# Why does the velocity-mismatch bandwidth of a travelling-wave photodetector stop depending on its length?

**Question**

I am working on a waveguide photodetector with an InGaAs absorber on silicon. The photocurrent is collected by a slow-wave electrode that runs along the absorber and is terminated in its characteristic impedance at both ends. The modulation envelope of the light and the electrical wave travel at different velocities $v_o$ and $v_e$, so they drift apart by a time $|1/v_o-1/v_e|\,L$ over the length $L$. I expected the bandwidth to fall as $1/L$. Yet I am told that for a long detector it settles at

$$f_{3\,\mathrm{dB}}=\frac{g}{2\pi\,|1/v_o-1/v_e|},\qquad g=\Gamma\alpha ,$$

with no $L$ in it. Where does this come from, and how long is "long"?

---

**Answer**

The photocurrent is generated with a weight $e^{-gz}$, so in a long detector the drift that counts is the one accumulated over the absorption length $1/g$, not over $L$. The derivation below gives the response for any length, and then two bounds that say how long is long.

## Premises and conventions

1. **Light.** The guide is uniform and carries one mode from $z=0$ to $z=L$, without reflection. The modulation envelope travels at the group velocity $v_o$ without distortion. The modal power decays with the coefficient $g=\Gamma\alpha$, where $\alpha$ is the power absorption coefficient of the absorber and $\Gamma$ its confinement factor.
2. **Photocurrent.** Each slice delivers a current $r$ per unit absorbed power, immediately and independently of the line voltage. Carrier transit time is thereby left out, and $r$ is a constant.
3. **Electrode.** The electrode is a uniform lossless line with inductance $L'$ and capacitance $C'$ per unit length, both independent of frequency. The diode capacitance and the slow-wave loading are contained in $L'$ and $C'$.
4. **Terminations.** A resistor $Z_0=\sqrt{L'/C'}$ closes the line at each end. The output is the resistor at $z=L$.
5. **Signs.** Oscillating quantities are real parts of complex amplitudes times $e^{i\omega t}$, with $\omega>0$. The line current $I$ counts as positive towards $+z$ in the conductor joined to the p side of the diode. A reverse-biased photodiode feeds its photocurrent into that conductor.
6. **Bandwidth.** The 3 dB frequency is the lowest frequency at which the electrical signal power in the output resistor is half its low-frequency value.

The system is linear, so the modulated part can be treated apart from the bias and the mean photocurrent.

## Step 1: the photocurrent along the guide

Under premise 1 the optical power obeys

$$\frac{\partial P}{\partial z}+\frac{1}{v_o}\frac{\partial P}{\partial t}=-gP .$$

For a modulation of amplitude $P_1$ at the input, the time derivative becomes $i\omega$, and the solution is

$$P(z)=P_1\,e^{-gz}\,e^{-i\omega z/v_o}.$$

The power absorbed per unit length is $gP$. By premise 2 the current injected per unit length is

$$j(z)=r\,g\,P_1\,e^{-gz}\,e^{-i\omega z/v_o}. \tag{1}$$

## Step 2: the line equations and their two waves

Consider a slice $dz$ of the line. The voltage drop along it is the inductive one. The charge on it changes by what flows in, plus what the diode injects, minus what flows out. Hence

$$\frac{dV}{dz}=-i\omega L' I,\qquad \frac{dI}{dz}=-i\omega C' V+j(z). \tag{2}$$

Define the forward and backward wave amplitudes

$$A=\tfrac12(V+Z_0I),\qquad B=\tfrac12(V-Z_0I),$$

so that $V=A+B$ and $I=(A-B)/Z_0$. With $v_e=1/\sqrt{L'C'}$ one has $\omega L'=Z_0\,\omega/v_e$ and $\omega C'=(\omega/v_e)/Z_0$. Adding and subtracting the equations (2) then gives

$$\frac{dA}{dz}=-\frac{i\omega}{v_e}A+\frac{Z_0}{2}\,j,\qquad \frac{dB}{dz}=+\frac{i\omega}{v_e}B-\frac{Z_0}{2}\,j. \tag{3}$$

The two waves are decoupled along the line, and each slice feeds them equally. This is the origin of the factor $\tfrac12$ in the output current.

## Step 3: what the matched ends do

At $z=L$ the current $I(L)$ flows into the resistor, so $V(L)=Z_0I(L)$ and $B(L)=0$. At $z=0$ the current into the resistor is $-I(0)$, so $V(0)=-Z_0I(0)$ and $A(0)=0$.

The condition $A(0)=0$ is the reason for matching the input end: no backward wave is reflected there and sent to the output with an extra delay.

Multiply the first equation of (3) by $e^{i\omega z/v_e}$. The left side and the first term on the right combine into a total derivative:

$$\frac{d}{dz}\left(A\,e^{i\omega z/v_e}\right)=\frac{Z_0}{2}\,j(z)\,e^{i\omega z/v_e}.$$

Integrate from $0$ to $L$ with $A(0)=0$. Since $B(L)=0$, the output current is $I(L)=A(L)/Z_0$, and

$$I(L)=\frac12\int_0^L j(z)\,e^{-i\omega(L-z)/v_e}\,dz. \tag{4}$$

Each slice contributes half its current, delayed by the electrical travel time over the remaining distance $L-z$.

## Step 4: the response for any length

Insert (1) into (4) and collect the exponents. With

$$\delta=\frac1{v_o}-\frac1{v_e},$$

the phase factors combine to $e^{-i\omega L/v_e}\,e^{-i\omega\delta z}$, so that

$$I(L)=\frac{r g P_1}{2}\,e^{-i\omega L/v_e}\int_0^L e^{-(g+i\omega\delta)z}\,dz
=\frac{r g P_1}{2}\,e^{-i\omega L/v_e}\,\frac{1-e^{-(g+i\omega\delta)L}}{g+i\omega\delta}. \tag{5}$$

As $\omega\to0$ this tends to $\tfrac12 rP_1(1-e^{-gL})$, half the total photocurrent amplitude. The other half flows in the resistor at $z=0$.

The signal power in the output resistor is proportional to $|I(L)|^2$. Introduce the dimensionless length and frequency

$$a=gL,\qquad x=\frac{\omega|\delta|}{g}.$$

Dividing $|I(L)|^2$ by its low-frequency value gives

$$S(x)=\frac{1}{1+x^2}\;\frac{1-2e^{-a}\cos(ax)+e^{-2a}}{(1-e^{-a})^2}.$$

The numerator of the second fraction can be rearranged with $1-\cos(ax)=2\sin^2(ax/2)$:

$$1-2e^{-a}\cos(ax)+e^{-2a}=(1-e^{-a})^2+4e^{-a}\sin^2(ax/2).$$

Because $1-e^{-a}=2e^{-a/2}\sinh(a/2)$, the denominator equals $4e^{-a}\sinh^2(a/2)$. Therefore

$$S(x)=\frac{1}{1+x^2}\left[1+\frac{\sin^2(ax/2)}{\sinh^2(a/2)}\right]. \tag{6}$$

The sign of $\delta$ has dropped out. An electrical wave that lags the light and one that leads it by the same $|\delta|$ give the same power response.

## Step 5: the long-detector limit, with bounds

The bracket in (6) lies between two values that do not depend on $x$. Since $0\le\sin^2(ax/2)\le1$ and $1+1/\sinh^2(a/2)=\coth^2(a/2)$,

$$\frac{1}{1+x^2}\;\le\;S(x)\;\le\;\frac{\coth^2(a/2)}{1+x^2}. \tag{7}$$

**Lower bound on the bandwidth.** For $x<1$ the left inequality gives $S>\tfrac12$. The half-power point $x_3$ therefore cannot lie below $1$.

**Upper bound on the bandwidth.** The right-hand side of (7) equals $\tfrac12$ at $x^2=2\coth^2(a/2)-1=1+2/\sinh^2(a/2)$. There $S\le\tfrac12$. As $S$ is continuous and starts from $S(0)=1$, it has reached $\tfrac12$ by then.

Together,

$$1\;\le\;x_3\;\le\;\sqrt{1+\frac{2}{\sinh^2(gL/2)}}. \tag{8}$$

As $gL\to\infty$ the upper bound tends to $1$, so $x_3\to1$. Since $x_3=2\pi f_{3\,\mathrm{dB}}|\delta|/g$, this is, for $\delta\neq0$,

$$\boxed{\,f_{3\,\mathrm{dB}}\;\to\;f_\infty=\frac{g}{2\pi|\delta|}=\frac{\Gamma\alpha}{2\pi\,|1/v_o-1/v_e|}\qquad(gL\to\infty)\,}$$

Under the stated premises $f_\infty$ is also a lower bound on the 3 dB frequency at every finite length. How long is "long" follows from (8): choose the relative error you accept, and the upper bound tells you a sufficient $gL$.

For $\delta=0$, equation (5) gives $|I(L)|=\tfrac12 rP_1(1-e^{-gL})$ at every frequency, and velocity mismatch sets no limit.

## Where your $1/L$ went

Your expectation is the opposite limit of the same formula. Let $gL\to0$ while $y=\omega|\delta|L/2$ stays fixed. Then $ax/2=y$ and $x=2y/a$ grows without bound. In (6), $\sinh^2(a/2)\to a^2/4$ and $1+x^2\to 4y^2/a^2$ to leading order, so

$$S\to\frac{\sin^2y}{y^2}.$$

This falls to one half at $y_0=$ 1.392, which gives $f_{3\,\mathrm{dB}}\to y_0/(\pi|\delta|L)$. A weakly absorbing detector generates current evenly along its length, and the drift over all of $L$ counts. In a strongly absorbing one the far slices carry exponentially little current, and $1/g$ takes the place of $L$.

The 3 dB frequency in units of $f_\infty$, found from $S=\tfrac12$ in (6), is plotted against $gL$ together with its two limits. It follows the $1/L$ law while $gL$ is small and levels off at $f_\infty$ when $gL$ is large. The limits cross at $gL=2y_0=$ 2.78, where the full result still lies above both.

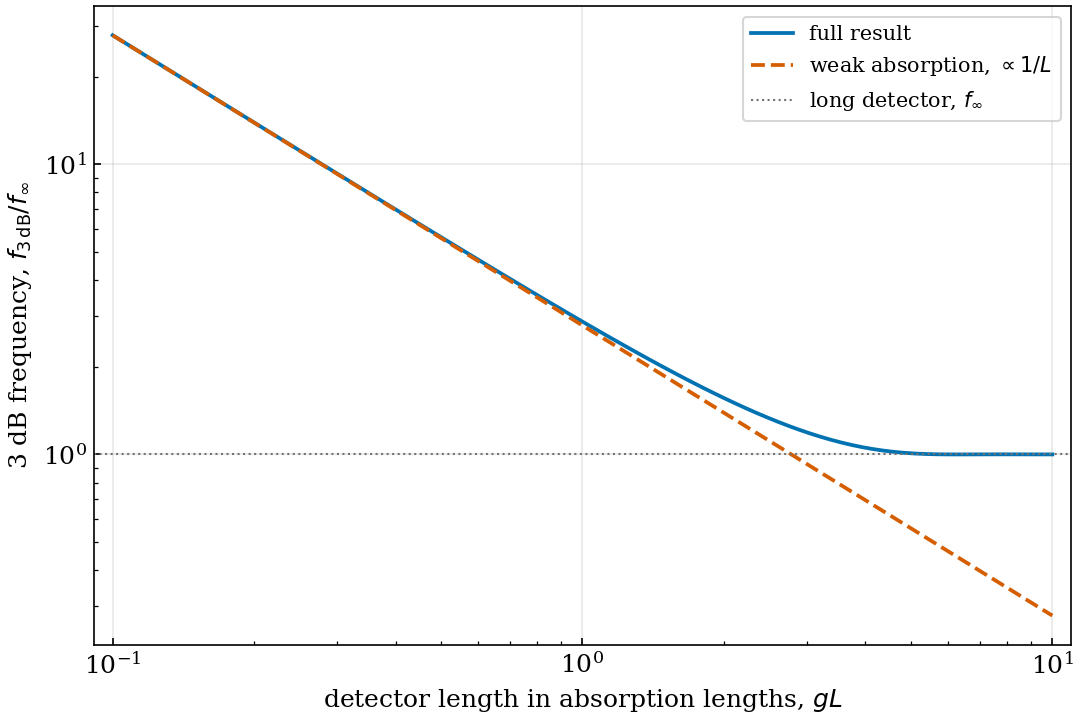

## The same result in the time domain

Send in a short light pulse at $t=0$. The slice at $z$ generates its current at $z/v_o$, and the forward part reaches the output at

$$t=\frac{z}{v_o}+\frac{L-z}{v_e}=\frac{L}{v_e}+\delta z .$$

For a slow-wave electrode with $v_e<v_o$, $\delta$ is negative: current generated deep in the guide arrives *first*, and current generated at the entrance arrives last. Since slice $z$ has the weight $e^{-gz}$, the output starts at $t=L/v_o$, rises exponentially and stops at $t=L/v_e$. With $\tau=t-L/v_e$, the pulse of unit area in the long limit is

$$q(\tau)=\frac{g}{|\delta|}\,e^{g\tau/|\delta|}\quad(\tau<0),\qquad q(\tau)=0\quad(\tau>0).$$

Its Fourier transform is

$$\int_{-\infty}^{0}q(\tau)\,e^{-i\omega\tau}\,d\tau=\frac{g}{g-i\omega|\delta|}=\frac{g}{g+i\omega\delta},$$

in agreement with (5) after normalisation and removal of the fixed delay. The time constant is $|\delta|/g$, the drift over one absorption length.

## Why the output is taken at the far end

The second equation of (3), integrated with $B(L)=0$, gives the current in the resistor at $z=0$:

$$\frac{B(0)}{Z_0}=\frac12\int_0^L j(z)\,e^{-i\omega z/v_e}\,dz .$$

This is the integral of Step 4 with $\delta$ replaced by $1/v_o+1/v_e$, apart from the fixed delay. Its long-detector 3 dB frequency is $g/[2\pi(1/v_o+1/v_e)]$. That is below $f_\infty$, because the sum of two positive numbers exceeds the magnitude of their difference.

## What the electrode has to do

Write $v_o=c/n_o$ and $v_e=c/n_e$, with $n_e=c\sqrt{L'C'}$. Then

$$f_\infty=\frac{g\,c}{2\pi|n_o-n_e|}.$$

Loading the line raises $L'C'$ and hence $n_e$. While $n_e<n_o$, this brings the velocities together and raises $f_\infty$. Once $n_e>n_o$, further slowing lowers it. Velocity matching at a prescribed impedance $Z_0$ requires $L'C'=1/v_o^2$ and $L'/C'=Z_0^2$ together, that is

$$L'=\frac{Z_0}{v_o},\qquad C'=\frac{1}{Z_0v_o}.$$

## Numerical illustration

Take a model detector of your kind, with an InGaAs absorber on a silicon waveguide and an electrode slowed past the matching point. The length is given; the other inputs are assumed parameters of the model.

| Quantity | Value | Status |
|---|---|---|
| absorption coefficient $\alpha$ | 7000 cm⁻¹ | assumed |
| confinement factor $\Gamma$ | 0.01 | assumed |
| optical group index $n_o$ | 3.6 | assumed |
| line inductance $L'$ | 10⁻⁶ H/m | assumed |
| line capacitance $C'$ | 4 × 10⁻¹⁰ F/m | assumed |
| detector length $L$ | 0.8 mm | given |

**Absorption.** The modal coefficient is $g=\Gamma\alpha=$ 70 cm⁻¹, and $gL=$ 5.60.

**Electrode.** The terminations must be $Z_0=\sqrt{L'/C'}=$ 50 Ω. The electrical index is $n_e=c\sqrt{L'C'}=$ 6.00, larger than $n_o$, so the electrical wave lags the light.

**Mismatch.** The delay difference per length is $\delta=(n_o-n_e)/c=$ −7.99 ps/mm. The time constant of the output pulse in the long limit is $|\delta|/g=$ 1.14 ps.

**Bandwidth.** The long-detector formula gives

$f_\infty=g/(2\pi|\delta|)=$ 139.4 GHz.

**Is this detector long?** The bounds (8) place the 3 dB frequency between $f_\infty$ and 1.015 times $f_\infty$. To find it, set $S=\tfrac12$ in (6), which gives

$$x^2-1=\frac{2\sin^2(ax/2)}{\sinh^2(a/2)}.$$

For $x\ge1$ the left side has a slope of at least $2$, while the slope of the right side is at most $a/\sinh^2(a/2)=$ 0.083. The difference of the two sides therefore increases steadily, and there is one root, $x_3=$ 1.0016. The model detector thus has

$f_{3\,\mathrm{dB}}=x_3f_\infty=$ 139.6 GHz,

which exceeds the long-detector value by 0.16 percent.